Dear colleague,

The ceiling on the mean current in periodic-reverse copper plating is derived for a diffusion layer of fixed thickness. Here I let agitation move the edge of that layer. The ceiling survives for every waveform, but its height changes at second order in the amplitude of the motion. The relation between mean current and mean surface concentration can change already at first order.

**Where the fixed layer enters**

Take a flat, uniformly accessible copper cathode at $x=0$, the wiring layer of your circuit board or of a wafer. Cupric ions of concentration $c(x,t)$ cross a Nernst layer with constant diffusivity $D$. The model contains no migration, no flow inside the layer and no displacement of the cathode by growth. At the edge $x=\delta$ the concentration has its bulk value $c_b$.

Let $j$ be the partial current density of $\mathrm{Cu^{2+}+2e^-\to Cu}$, positive for deposition, and let $F$ be Faraday's constant. The depletion $u=c_b-c$ obeys

$$\partial_t u=D\,\partial_x^2u,\qquad u(\delta,t)=0,\qquad j=-2FD\,\partial_xu(0,t).\tag{1}$$

Write $c_s(t)=c(0,t)$, assume that a periodic state has been reached, and denote the mean over a period by angle brackets. Averaging removes the time derivative, so $\langle u\rangle$ is linear in $x$. For a fixed thickness $\delta_0$ it falls from $c_b-\langle c_s\rangle$ at the cathode to zero at $\delta_0$, which gives

$$\langle j\rangle=j_L\left(1-\frac{\langle c_s\rangle}{c_b}\right),\qquad j_L=\frac{2FDc_b}{\delta_0}.\tag{2}$$

Since $c_s\ge0$, the mean current cannot exceed the direct-current limit $j_L$, with or without reverse pulses.

The assumption entered in the words "to zero at $\delta_0$". A condition imposed at the same position at all times holds for the mean profile too. If the edge moves, $u$ vanishes at a changing position, and that step is lost.

**The ceiling with a moving edge**

Keep (1), but let $\delta(t)>0$ vary smoothly and share a period with the current. Define a periodic weight $g(x,t)$ by

$$\partial_tg=-D\,\partial_x^2g,\qquad g(0,t)=1,\qquad g(\delta(t),t)=0.\tag{3}$$

Reversing time turns this into an ordinary diffusion problem. The maximum principle then gives $0\le g\le1$, and Hopf's boundary lemma makes $w(t)=-D\,\partial_xg(0,t)$ strictly positive.

Differentiate the integral of $gu$ across the layer and integrate by parts. Both factors vanish at the edge, which leaves

$$\frac{d}{dt}\int_0^{\delta(t)}gu\,dx=\frac{j}{2F}-w\,(c_b-c_s).$$

The left side averages to zero, so

$$\langle j\rangle=j_L^*\left(1-\frac{\langle wc_s\rangle}{\langle w\rangle c_b}\right),\qquad j_L^*=2Fc_b\langle w\rangle.\tag{4}$$

The function $w$ depends on the agitation and not on the waveform. For a fixed edge, $g=1-x/\delta_0$ and $w=D/\delta_0$, and (2) returns.

Because $w$ is positive, $\langle j\rangle\le j_L^*$, with equality when $c_s=0$ throughout the period. A reverse pulse requires $c_s>0$, since $c_s=0$ together with $c\ge0$ forces $j\ge0$. Every waveform with a reverse pulse therefore stays strictly below $j_L^*$.

**The height of the ceiling**

Let the agitation stroke have angular frequency $\Omega$, and put

$$\delta=\delta_0(1+\varepsilon\cos\theta),\qquad\theta=\Omega t,\qquad\xi=\frac{x}{\delta_0},$$

$$s=\delta_0\sqrt{\frac{\Omega}{2D}},\qquad q=(1+\mathrm i)s,$$

where $\mathrm i$ is the imaginary unit. From here on, $j_L$ refers to the mean thickness $\delta_0$. The differential equation in (3) becomes $2s^2\partial_\theta g=-\partial_\xi^2g$.

For small $\varepsilon$ and $\varepsilon|q|$, expand $g=g_0+\varepsilon g_1+\varepsilon^2g_2+\dots$ and transfer the edge condition to $\xi=1$ by a Taylor series. The leading term is $g_0=1-\xi$. The next two vanish at the cathode, and at $\xi=1$ they satisfy $g_1=\cos\theta$ and $g_2=-\cos\theta\,\partial_\xi g_1$. Hence

$$g_1=\operatorname{Re}\left[\frac{\sinh q\xi}{\sinh q}\,e^{-\mathrm i\theta}\right].$$

This term has zero mean. The mean of $g_2$ is linear in $\xi$, with edge value $-\tfrac12\operatorname{Re}(q\coth q)$. Its slope gives the correction to $\langle w\rangle$, and so

$$\frac{j_L^*}{j_L}=1+\frac{\varepsilon^2}{2}P+O(\varepsilon^4),\qquad P=\operatorname{Re}(q\coth q)=s\,\frac{\sinh2s+\sin2s}{\cosh2s-\cos2s}.\tag{5}$$

Odd orders are absent because changing the sign of $\varepsilon$ amounts to a shift by half a stroke. As $P$ is positive, the ceiling rises. For slow agitation $P\to1$, which reproduces $\langle\delta_0/\delta\rangle=(1-\varepsilon^2)^{-1/2}$ to this order.

**The surface concentration under current control**

Suppose you prescribe a current with a whole number of cycles per stroke,

$$j=\langle j\rangle+\sum_{m\ge1}\operatorname{Re}\left(J_me^{\mathrm im\theta}\right).$$

Set $v=2FDu/\delta_0$. At the cathode, $-\partial_\xi v=j$ and $\langle v\rangle=j_L(1-\langle c_s\rangle/c_b)$. Expand $v$ in $\varepsilon$ as before.

In $v_0$, harmonic $m$ has the profile $J_m\sinh[q_m(1-\xi)]/(q_m\cosh q_m)$, with $q_m=q\sqrt m$. The flux through $\xi=1$, expressed as a current density, is then

$$j_e=\langle j\rangle+\sum_{m\ge1}\operatorname{Re}\left(K_me^{\mathrm im\theta}\right),\qquad K_m=\frac{J_m}{\cosh q_m}.$$

The higher orders have zero slope at the cathode, so their means are uniform in $\xi$. Their edge values are $v_1=j_e\cos\theta$ and $v_2=-\cos\theta\,\partial_\xi v_1$. The Taylor term containing $\partial_\xi^2v_0=2s^2\partial_\theta v_0$ drops out, because $v_0$ vanishes at $\xi=1$ at all times.

It follows that $\langle v_1\rangle=\tfrac12\operatorname{Re}K_1$. The first harmonic of $v_1$ has the profile $(\langle j\rangle+K_2/2)\cosh q\xi/\cosh q$, which fixes $\langle v_2\rangle$. Equation (2) is thus replaced by

$$j_L\left(1-\frac{\langle c_s\rangle}{c_b}\right)=\langle j\rangle+\frac{\varepsilon}{2}\operatorname{Re}K_1-\frac{\varepsilon^2}{2}\operatorname{Re}\left[\left(\langle j\rangle+\frac{K_2}{2}\right)q\tanh q\right]+O(\varepsilon^3).\tag{6}$$

The first-order term vanishes unless the current has a harmonic at the agitation frequency.

**The size of the correction on your board**

I use a model bath with assumed parameters, and the results belong to that model: $c_b$ = 300 mol/m³, $D$ = 5 × 10⁻¹⁰ m²/s, $\delta_0$ = 0.05 mm, $\varepsilon$ = 0.1 and a stroke period of 4 s. These give $j_L$ = 579 A/m², $s$ = 1.98, $\varepsilon|q|$ = 0.28 and $P$ = 1.88.

By (5) the ceiling rises by 0.938 %, to 584 A/m². To check this without expanding, I solved (1) at $c_s=0$ with a linear profile plus the harmonics $\sinh(q_m\xi)e^{\mathrm im\theta}$ up to $m=4$, imposing the edge condition at nine equally spaced phases. That gives a rise of 0.939 %.

Now plate at $j_f$ = 300 A/m² and reverse with magnitude $j_r$ = 900 A/m² for a fraction $\gamma$ = 0.05 of each cycle. The mean current is 240 A/m², and (2) predicts $\langle c_s\rangle$ = 176 mol/m³. Comparison with a steady current $j_f$ through the thickest layer gives $c_s\ge c_b[1-(1+\varepsilon)j_f/j_L]$ = 129 mol/m³, so the bath can carry this waveform at any cycle length.

With a cycle of 20 ms there are 200 cycles per stroke, so $K_1=K_2=0$. If you instead stretch the cycle to one stroke and centre the reverse pulse at $\theta=\theta_r$, then

$$J_m=-\frac{2(j_f+j_r)}{\pi m}\,\sin(\pi m\gamma)\,e^{-\mathrm im\theta_r}.$$

The first-order term is extreme at the two phases that make $K_1$ real. They lie half a stroke apart and share the same $K_2$. Equation (6) gives these shifts of $\langle c_s\rangle$ from the prediction of (2):

| Cycle | First order (mol/m³) | Second order (mol/m³) |
|---|---|---|
| 20 ms | 0 | 1.30 |
| 4 s, $\theta_r$ = -114° | 0.865 | 1.32 |
| 4 s, $\theta_r$ = 66° | −0.865 | 1.32 |

The layer damps the first harmonic by the factor $|\cosh q|$ = 3.58, and for these parameters the first-order shift is smaller than the second-order one. Equation (2) therefore underestimates $\langle c_s\rangle$ in all three cases. The shift is 0.74 % of the predicted value for the short cycle, and 1.2 % for the more favourable of the two locked phases.

How slow must the stroke be for the first-order shift to take over? The plot shows the shifts from (6) against the stroke period for the same bath, with $\varepsilon$ = 0.1, $j_f$, $j_r$ and $\gamma$ held fixed and the locked pulse kept at the phase $\theta_r$ that makes the first-order shift largest. A slower stroke lets more of the first harmonic reach the edge while the second-order shifts fall, so for a locked cycle the first order dominates already at periods a few seconds longer than the 4 s of the table.

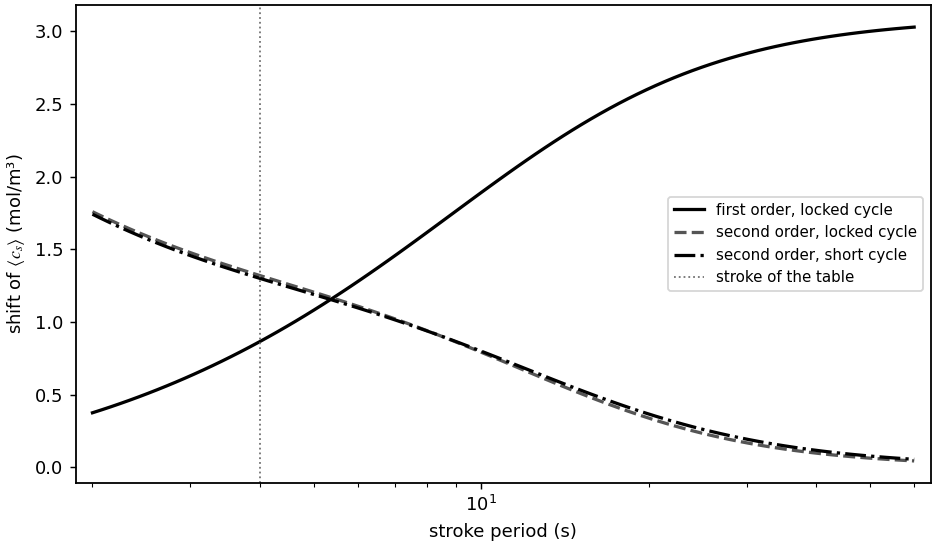

To test the ceiling, compare your pulsed mean current with the mean current at $c_s=0$ under the same agitation. By (4) that reference is $j_L^*$, and no choice of pulses carries the mean copper current past it.